# Contact-interacting pair on a ring: localisation threshold and soliton limit

## 1. Premises and conventions

**P1. Hamiltonian.** Two spin-$\tfrac12$ fermions of mass $M$ move on a ring of circumference $L$. Wave functions have period $L$ in each coordinate. In units $\hbar=M=1$,

$$H=-\frac12\frac{\partial^2}{\partial x_1^2}-\frac12\frac{\partial^2}{\partial x_2^2}+g\,\delta(x_1-x_2).\tag{1}$$

The delta function is periodic. The coupling $g$ is real: $g>0$ is repulsion, $g<0$ attraction. Measuring $x$ in units of $L$ shows that $L^2H$ depends on the single number $\gamma=gL$. In ordinary units $\gamma=MgL/\hbar^2$, and the energy unit $1/L^2$ becomes $\hbar^2/(ML^2)$.

**P2. Variational class.** Hartree–Fock (HF) here means minimising $\langle H\rangle$ over determinants with one spin-up orbital $a$ and one spin-down orbital $b$:

$$\Phi=\frac{1}{\sqrt2}\Big[a(x_1)b(x_2)\,|{\uparrow\downarrow}\rangle-b(x_1)a(x_2)\,|{\downarrow\uparrow}\rangle\Big].\tag{2}$$

The orbitals are complex, periodic and normalised, with square-integrable derivatives. Restricted HF (RHF) imposes $a=b=\varphi$. Unrestricted HF (UHF) leaves $a$ and $b$ independent. $E_{\rm HF}(g)$ is the infimum of the energy over all states (2).

**Notation.** An integral without limits runs once round the ring. The ring average is $\overline f=L^{-1}\int f\,dx$, and $\|f\|^2=\int|f|^2dx$. The orbital densities are $\rho_a=|a|^2$ and $\rho_b=|b|^2$. Their sum is the charge (particle) density, their difference the spin density. A stationary state is called *unstable* if its second variation is negative in some direction.

## 2. Energy functional and HF equations

$H$ does not act on spin, and the two spin states in (2) are orthogonal. The cross terms, which would give exchange, therefore vanish. The two diagonal terms are equal, and the delta function removes one integration:

$$E[a,b]=\frac12\|a'\|^2+\frac12\|b'\|^2+g\int\rho_a\rho_b\,dx.\tag{3}$$

For $a=b=\varphi$ this is the restricted functional

$$R_g[\varphi]=\|\varphi'\|^2+g\int|\varphi|^4dx.\tag{4}$$

Vary (3) with respect to $a^*$ and $b^*$, with Lagrange multipliers $\varepsilon_a,\varepsilon_b$ for the norms:

$$-\tfrac12a''+g\rho_b\,a=\varepsilon_a a,\qquad-\tfrac12b''+g\rho_a\,b=\varepsilon_b b.\tag{5}$$

Multiply by $a^*$ and $b^*$, integrate and add. The sum of the orbital energies counts the interaction twice, so

$$E=\varepsilon_a+\varepsilon_b-g\int\rho_a\rho_b\,dx.\tag{6}$$

**Spin content.** The triplet component of (2) has the spatial factor $\tfrac12[a(x_1)b(x_2)-b(x_1)a(x_2)]$, with squared norm $\tfrac12(1-|\langle a|b\rangle|^2)$. A triplet has $S(S+1)=2$ and a singlet has zero. Hence

$$\langle S^2\rangle=1-|\langle a|b\rangle|^2.\tag{7}$$

**Uniform solution.** The orbitals $a=b=L^{-1/2}$ solve (5) for every $g$, with $\varepsilon_a=\varepsilon_b=g/L$. By (6),

$$E_{\rm u}=\frac gL.\tag{8}$$

For $g>0$ this is the RHF minimum. Indeed $\|\varphi'\|^2\ge0$, and the Cauchy–Schwarz inequality gives $\int|\varphi|^4dx\ge1/L$, so $R_g\ge g/L$.

## 3. Second variation and threshold

Choose the overall phase of each orbital so that its ring average is real and positive. Any pair near the uniform one then has the form

$$a=\frac{\sqrt{1-\overline{|u|^2}}+u}{\sqrt L},\qquad b=\frac{\sqrt{1-\overline{|v|^2}}+v}{\sqrt L},\qquad\overline u=\overline v=0,$$

with small complex functions $u,v$. The norms are built in.

*Kinetic term.* It equals $\tfrac12\overline{|u'|^2}+\tfrac12\overline{|v'|^2}$.

*Interaction term.* Write $L\rho_a=1+\eta_a$ and $L\rho_b=1+\eta_b$. Normalisation gives $\overline{\eta_a}=\overline{\eta_b}=0$, so

$$g\int\rho_a\rho_b\,dx=\frac gL\left(1+\overline{\eta_a\eta_b}\right).$$

The product is already of second order. It suffices to insert the first-order forms $\eta_a=u+u^*$ and $\eta_b=v+v^*$.

*Modes.* Expand $u=\sum_ju_je_j$ and $v=\sum_jv_je_j$ in the real functions

$$e_j=\sqrt2\cos k_jx\quad\text{or}\quad\sqrt2\sin k_jx,\qquad k_j=\frac{2\pi n}{L},\quad n\text{ a positive integer}.$$

They obey $\overline{e_ie_j}=\delta_{ij}$ and $\overline{e_i'e_j'}=k_j^2\delta_{ij}$. The second-order energy change is

$$\delta^2E=\sum_j\left[\frac{k_j^2}{2}\left(|u_j|^2+|v_j|^2\right)+\frac{4g}{L}\,\mathrm{Re}\,u_j\;\mathrm{Re}\,v_j\right].$$

Diagonalise with $\mathrm{Re}\,u_j=c_j+s_j$ and $\mathrm{Re}\,v_j=c_j-s_j$:

$$\delta^2E=\sum_j\left[\left(k_j^2+\frac{4g}{L}\right)c_j^2+\left(k_j^2-\frac{4g}{L}\right)s_j^2+\frac{k_j^2}{2}\Big((\mathrm{Im}\,u_j)^2+(\mathrm{Im}\,v_j)^2\Big)\right].\tag{9}$$

To first order the densities are

$$\rho_a+\rho_b=\frac2L+\frac4L\sum_jc_je_j,\qquad\rho_a-\rho_b=\frac4L\sum_js_je_j.$$

Thus $c_j$ is a charge mode and $s_j$ a spin mode. Read off the signs in (9):

- The imaginary parts cost energy for every $g$.
- For $g>0$ the charge modes are stable. A spin mode lowers the energy if $4g/L>k_j^2$.
- For $g<0$ the spin modes are stable. A charge mode lowers the energy if $4|g|/L>k_j^2$.

Harmonic $n$ turns unstable at $|g|L=n^2\pi^2$. The first is $n=1$, so the uniform state is unstable if and only if

$$\boxed{|g|L>\pi^2.}\tag{10}$$

The cosine and sine with $n=1$ are degenerate. Their combinations $\cos[2\pi(x-x_0)/L]$ place the modulation at an arbitrary point $x_0$.

## 4. Two rearrangements of the energy

Equation (9) is a local statement. Two identities relate the global minimum to that of the attractive restricted functional: the first gives an equality for $g<0$, the second a lower bound for $g>0$.

First use $2\rho_a\rho_b=\rho_a^2+\rho_b^2-(\rho_a-\rho_b)^2$ in (3):

$$E[a,b]=\frac12R_g[a]+\frac12R_g[b]-\frac g2\int(\rho_a-\rho_b)^2dx.\tag{11}$$

For $g<0$ the last term is non-negative, so $E[a,b]\ge\inf R_g$. Restricted determinants reach this bound. Hence for attraction UHF gains nothing over RHF:

$$E_{\rm HF}(g)=\inf R_g\qquad(g<0).$$

Next use $2\rho_a\rho_b=(\rho_a+\rho_b)^2-\rho_a^2-\rho_b^2$. Since $\int(\rho_a+\rho_b)\,dx=2$,

$$\int(\rho_a+\rho_b)^2dx=\frac4L+\int\Big(\rho_a+\rho_b-\frac2L\Big)^2dx,$$

and therefore

$$E[a,b]=\frac{2g}{L}+\frac12R_{-g}[a]+\frac12R_{-g}[b]+\frac g2\int\Big(\rho_a+\rho_b-\frac2L\Big)^2dx.\tag{12}$$

For $g>0$ the last term is non-negative, which gives

$$E_{\rm HF}(g)\ge\frac{2g}{L}+E_{\rm HF}(-g)\qquad(g>0).\tag{13}$$

## 5. Attraction: the charge lump

Throughout this section $g=-|g|<0$.

### Step 1. A positive minimiser exists

The density $|\varphi|^2$ is continuous with average $1/L$, so it equals $1/L$ somewhere. Its slope is at most $2|\varphi||\varphi'|$ in magnitude. Integrating from that point and using Cauchy–Schwarz gives $\max|\varphi|^2\le1/L+2\|\varphi'\|$. Since $\int|\varphi|^4dx\le\max|\varphi|^2$,

$$R_g[\varphi]\ge\|\varphi'\|^2-2|g|\,\|\varphi'\|-\frac{|g|}{L}.$$

So $R_g$ is bounded below, and $\|\varphi'\|$ stays bounded along a minimising sequence. By the Arzelà–Ascoli theorem a subsequence converges uniformly. The norm and the quartic term converge with it, and the kinetic term is weakly lower semicontinuous. The limit is a minimiser.

Replacing $\varphi$ by $|\varphi|$ keeps the quartic term and does not raise the kinetic term. Take therefore $\varphi\ge0$. By (5),

$$\varphi''=-2\varepsilon\varphi-2|g|\varphi^3.\tag{14}$$

At a zero of a non-negative solution $\varphi'$ would vanish too. Uniqueness of the initial-value problem would then force $\varphi\equiv0$. Hence $\varphi>0$ everywhere.

### Step 2. All non-constant positive solutions

Multiply (14) by $2\varphi'$ and integrate:

$$\varphi'^2=C-2\varepsilon\varphi^2-|g|\varphi^4.$$

Let $A$ be the maximum and $B$ the minimum of $\varphi$, with $A>B>0$. The right side is a quadratic in $\varphi^2$ that vanishes at both, so

$$\varphi'^2=|g|(A^2-\varphi^2)(\varphi^2-B^2),\qquad-2\varepsilon=|g|(A^2+B^2).$$

The Jacobi function $D(y)=\mathrm{dn}(y|m)$, with parameter $0<m<1$, satisfies $D(0)=1$ and

$$D'^2=(1-D^2)(D^2-1+m),\qquad D''=(2-m)D-2D^3.\tag{15}$$

Comparison gives

$$\varphi=A\,\mathrm{dn}\big(q(x-x_0)\,\big|\,m\big),\qquad m=1-\frac{B^2}{A^2},\qquad A^2=\frac{q^2}{|g|},\qquad\varepsilon=-\frac{q^2}{2}(2-m).\tag{16}$$

Define the complete elliptic integrals by

$$\mathbf K=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}},\qquad\mathbf E=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta.$$

Then $D$ has half-period $\mathbf K$, and $\int_{-\mathbf K}^{\mathbf K}D^2dy=2\mathbf E$.

### Step 3. Periodicity and norm

Periodicity on the ring requires $qL=2n\mathbf K$, where $n$ is the number of maxima. Suppose $n\ge2$. The stretched function $\varphi(x/n)$ then has period $L$, the same norm and the same quartic term. Its kinetic term is smaller by the factor $1/n^2$. So a non-constant minimiser has $n=1$: a single lump.

For $n=1$ normalisation reads $1=(A^2/q)\cdot2\mathbf E=2q\mathbf E/|g|$. The two conditions are

$$q=\frac{2}{L}\,\mathbf K=\frac{|g|}{2\mathbf E},\qquad\text{hence}\qquad\boxed{|g|L=4\,\mathbf K(m)\,\mathbf E(m).}\tag{17}$$

### Step 4. When (17) has a root

The standard derivatives

$$\frac{d\mathbf K}{dm}=\frac12\cdot\frac{\mathbf E-(1-m)\mathbf K}{m(1-m)},\qquad\frac{d\mathbf E}{dm}=\frac12\cdot\frac{\mathbf E-\mathbf K}{m}$$

combine to

$$\frac{d(\mathbf{KE})}{dm}=\frac12\cdot\frac{\mathbf E^2-(1-m)\mathbf K^2}{m(1-m)}.$$

To fix the sign, use the reflection formula $D(\mathbf K-y)=\sqrt{1-m}/D(y)$ and the inequality of arithmetic and geometric means:

$$\mathbf E=\int_0^{\mathbf K}\frac12\left(D^2+\frac{1-m}{D^2}\right)dy>\sqrt{1-m}\;\mathbf K.$$

So $4\mathbf{KE}$ increases strictly with $m$. It starts at $\pi^2$, since $m=0$ gives $\mathbf K=\mathbf E=\pi/2$, and it diverges as $m\to1$. Two cases follow.

- For $|g|L\le\pi^2$, (17) has no root in $0<m<1$. The minimiser is the uniform orbital.
- For $|g|L>\pi^2$, (17) has one root. The uniform orbital is unstable by (10), so the minimiser is the lump (16), with arbitrary centre $x_0$.

For small $m$,

$$\mathbf K=\frac\pi2\Big(1+\frac m4+m^2\Big(\frac38\Big)^2+\dots\Big),\qquad\mathbf E=\frac\pi2\Big(1-\frac m4-\Big(\frac38\Big)^2\frac{m^2}{3}-\dots\Big),$$

so $|g|L=\pi^2[1+\tfrac12(m/4)^2+\dots]$. The depth of the modulation, $1-B/A=m/2+\dots$, thus grows continuously from zero, as the square root of $|g|L-\pi^2$.

### Step 5. Energy of the lump

From (15),

$$(DD')'=D'^2+DD''=-3D^4+2(2-m)D^2-(1-m).$$

The left side integrates to zero over a period, so

$$\int_{-\mathbf K}^{\mathbf K}D^4dy=\frac23\big[2(2-m)\mathbf E-(1-m)\mathbf K\big].$$

By (16) and (17), $|g|A^4/q=q^3/|g|=q^2/(2\mathbf E)$. Hence

$$|g|\int\varphi^4dx=\frac{q^2}{3}\left[2(2-m)-(1-m)\frac{\mathbf K}{\mathbf E}\right].$$

Equation (6) gives $E=2\varepsilon+|g|\int\varphi^4dx$ with $2\varepsilon=-q^2(2-m)$. Therefore

$$E_{\rm lump}=-\frac{4\mathbf K^2}{3L^2}\left[2-m+(1-m)\frac{\mathbf K}{\mathbf E}\right].\tag{18}$$

At $m=0$ this is $-\pi^2/L^2$, which joins $E_{\rm u}=g/L$ at the threshold.

## 6. Soliton limit

Let $L\to\infty$ at fixed $g<0$. By (17), $m\to1$. In this limit $\mathbf E\to1$, $(1-m)\mathbf K\to0$ and $\mathrm{dn}\,y\to\mathrm{sech}\,y$. Then $q\to|g|/2$ and $A^2\to|g|/4$. The prefactor in (18) is $-q^2/3$ and the bracket tends to 1. So

$$\boxed{\varphi(x)=\frac12\sqrt{|g|}\,\mathrm{sech}\frac{|g|(x-x_0)}{2},\qquad\varepsilon=-\frac{g^2}{8},\qquad E_{\rm HF}=-\frac{g^2}{12}.}\tag{19}$$

The width $2/|g|$ is set by the coupling and no longer by the ring.

To split the energy, substitute $w=\tanh y$ in the integrals over the whole line:

$$\int\mathrm{sech}^2y\,dy=2,\qquad\int\mathrm{sech}^4y\,dy=\frac43,\qquad\int\mathrm{sech}^2y\,\tanh^2y\,dy=\frac23.$$

The first confirms the norm. The other two give

$$\|\varphi'\|^2=\frac{g^2}{12},\qquad g\int\varphi^4dx=-\frac{g^2}{6},\tag{20}$$

whose sum is the energy in (19).

## 7. Repulsion: the spin wave

**At and below threshold.** For $0<gL\le\pi^2$, Section 5 gives $E_{\rm HF}(-g)=-g/L$. Then (13) reads $E_{\rm HF}(g)\ge g/L$. The uniform state attains this value, so it is the global minimum in the class (2).

**Above threshold.** For $gL>\pi^2$, (9) shows that states below $g/L$ exist. Each has a non-zero spin density: if $\rho_a=\rho_b$, then (11) and $R_g\ge g/L$ give $E\ge g/L$.

For an explicit state, give the unstable mode a finite weight $t$, with $0\le t\le1$ and $k=2\pi/L$:

$$a=\frac{\sqrt{1-t}+\sqrt{2t}\,\cos kx}{\sqrt L},\qquad b=\frac{\sqrt{1-t}-\sqrt{2t}\,\cos kx}{\sqrt L}.\tag{21}$$

Both orbitals are normalised, and $b(x)=a(x+L/2)$: the two spins gather on opposite sides of the ring. The kinetic energy of the pair is $k^2t$. For the interaction use $L\,ab=1-t-2t\cos^2kx$ and the averages $\overline{\cos^2kx}=1/2$, $\overline{\cos^4kx}=3/8$:

$$L\int\rho_a\rho_b\,dx=(1-t)^2-2t(1-t)+\frac32t^2=1-4t+\frac92t^2.\tag{22}$$

Hence

$$L^2E(t)=\gamma-4(\gamma-\pi^2)\,t+\frac92\gamma\,t^2.$$

The linear term changes sign at $\gamma=\pi^2$, in agreement with (10). For $\gamma>\pi^2$ the parabola has its minimum at

$$t_*=\frac{4(\gamma-\pi^2)}{9\gamma},\qquad L^2E_{\rm sw}=\gamma-\frac{8(\gamma-\pi^2)^2}{9\gamma}.\tag{23}$$

Since $0<t_*<4/9$, this lies in the allowed interval. The densities of (21) are

$$\rho_a-\rho_b=\frac4L\sqrt{2t(1-t)}\,\cos kx,\qquad\rho_a+\rho_b=\frac2L\,(1+t\cos2kx).\tag{24}$$

The spin wave is of order $\sqrt t$. The charge follows at order $t$, with half the wavelength. The overlap is $\langle a|b\rangle=1-2t$, so (7) gives

$$\langle S^2\rangle=4t(1-t).\tag{25}$$

The state breaks both translation symmetry and spin-rotation symmetry.

The pair (21) is a trial state, so $E_{\rm sw}$ is an upper bound to the HF minimum. Equation (13) supplies a lower bound:

$$\boxed{\frac{2g}{L}+E_{\rm lump}\le E_{\rm HF}(g)\le E_{\rm sw}<\frac gL\qquad(gL>\pi^2).}\tag{26}$$

Here $E_{\rm lump}$ is (18), evaluated at the root of $4\mathbf{KE}=gL$.

## 8. The exact ground state

Try a spatial wave function $\psi(r)$ that depends on $r=x_1-x_2$ alone, with period $L$. Its total momentum is zero. Equation (1) becomes

$$-\psi''+g\,\delta(r)\,\psi=E_0\psi.$$

Integrate across $r=0$ and use periodicity:

$$\psi'(0^+)-\psi'(L^-)=g\,\psi(0),\qquad\psi(0)=\psi(L).$$

On $0<r<L$ the motion is free. Take the solution that is even about $r=L/2$.

**Repulsion.** With $\psi=\cos p(r-L/2)$ the jump condition is $2p\sin(pL/2)=g\cos(pL/2)$. In terms of $z=pL/2$,

$$z\tan z=\frac\gamma4,\qquad E_0=\frac{4z^2}{L^2},\qquad0<z<\frac\pi2.\tag{27}$$

**Attraction.** With $\psi=\cosh\kappa(r-L/2)$ it is

$$2\kappa\tanh\frac{\kappa L}{2}=|g|,\qquad E_0=-\kappa^2.\tag{28}$$

In each case the left side rises monotonically from zero to infinity, so there is one root. The resulting $\psi$ is positive everywhere. By the Perron–Frobenius theorem for Schrödinger operators, a positive eigenfunction is the non-degenerate ground state. It is symmetric under $x_1\leftrightarrow x_2$, so its spin factor is the singlet.

Since $\psi$ depends on $r$ alone, the charge density is uniform. Since the state is a singlet, the spin density vanishes. The roots of (27) and (28) vary smoothly through $|g|L=\pi^2$. The threshold (10) is therefore a property of the determinants (2), and the ground state of (1) has no transition there.

For repulsion, $\overline{\psi^2}=\tfrac12[1+\sin(2z)/(2z)]$ and $\psi(0)=\cos z$. The probability density for contact, relative to the uniform state, is

$$L\,\langle\delta(x_1-x_2)\rangle=\frac{2\cos^2z}{1+\sin(2z)/(2z)}.\tag{29}$$

**Comparison with the soliton.** Equation (28) implies $\kappa>|g|/2$. So $\kappa L\to\infty$ as $L\to\infty$, the hyperbolic tangent tends to 1, and $\kappa\to|g|/2$. Then

$$\boxed{\psi\propto e^{-|g||r|/2},\qquad E_0=-\frac{g^2}{4},\qquad\frac{E_{\rm HF}}{E_0}=\frac13.}\tag{30}$$

The correlation energy is $E_0-E_{\rm HF}=-g^2/6$.

Part of this difference comes from pinning the pair at $x_0$. On the line, $H$ separates into a relative part and the centre-of-mass energy $P^2/4$, where $P=p_1+p_2$ is the total momentum. The ground state has $P=0$. A real orbital has zero mean momentum, so the soliton product has $\langle P^2\rangle=2\|\varphi'\|^2$. By (20) its centre-of-mass energy is $g^2/24$, one quarter of the difference. The remaining $g^2/8$ belongs to the relative motion.

## 9. Result

Under P1 and P2:

| Coupling | Lowest HF state | Energy |
|---|---|---|
| $gL<-\pi^2$ | restricted charge lump (16) | (18), tending to $-g^2/12$ as $L\to\infty$ |
| $-\pi^2\le gL\le\pi^2$ | uniform, restricted | $g/L$ |
| $gL>\pi^2$ | unrestricted, with a spin wave | below $g/L$, within the bounds (26) |

## 10. Numerical illustration: repulsion above threshold

Take $\gamma=gL=$ 12, which is 1.22 times the threshold. To attach units, consider two electrons in a model semiconductor ring with one parabolic band and a contact interaction. Assume an effective mass of 0.2 electron masses and a circumference of 40 nm. The energy unit $\hbar^2/(ML^2)$ is then 0.238 meV, and $g$ is 114 meV nm. Energies in meV are those of this model.

**Stability.** The coefficients in (9), in units of $1/L^2$, are:

- spin mode with $n=1$: $4\pi^2-4\gamma=$ −8.52, unstable;
- charge mode with $n=1$: $4\pi^2+4\gamma=$ 87.5, stable;
- spin mode of the second harmonic: $(4\pi)^2-4\gamma=$ 110, stable.

**Spin wave.** Equation (23) gives $t_*=$ 0.0789. In the same units the kinetic energy rises by 3.115 and the interaction energy falls by 3.451, a net gain of 0.336. By (24) the spin density of this trial state has amplitude 1.53 in units of $1/L$, while the charge density is modulated by 7.9 percent. By (25), $\langle S^2\rangle=$ 0.291.

**Lower bound.** The root of $4\mathbf{KE}=\gamma$ is $m=$ 0.9368, with $\mathbf K=$ 2.796 and $\mathbf E=$ 1.073. Equation (18) gives $L^2E_{\rm lump}=$ -12.80.

**Ground state.** The root of (27) is $z=$ 1.192.

| State or bound | $L^2E$ | $E$ in meV |
|---|---|---|
| Uniform RHF, (8) | 12.00 | 2.86 |
| Spin-wave trial state, (23) | 11.66 | 2.78 |
| Lower bound on $E_{\rm HF}$, (26) | 11.20 | 2.67 |
| Ground state, (27) | 5.69 | 1.35 |

The HF minimum lies between the second and third rows. Breaking the symmetry thus recovers between 5.3 and 13 percent of the gap between the uniform state and the ground state. Relative to the uniform state, the spin wave lowers the contact probability to 0.712 by (22). The ground state lowers it to 0.212 by (29), with uniform charge density and zero spin density.

The energy $L^2E$ is plotted against the repulsive coupling $\gamma$, its only parameter, for the uniform state, the best trial state (21) and the exact ground state. The trial state coincides with the uniform one up to $\gamma=\pi^2$ and then branches off tangentially below it, following (23), an upper bound to $E_{\rm HF}$. The exact energy lies below both and passes smoothly through the threshold.

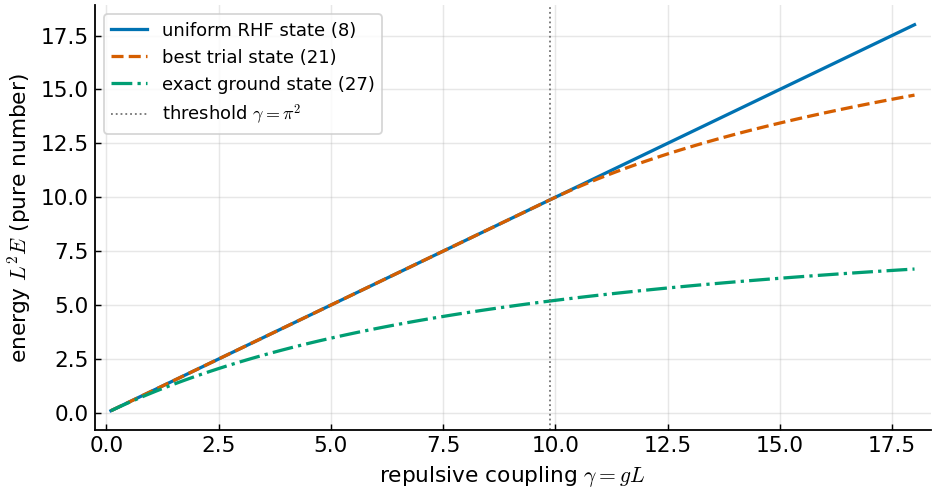

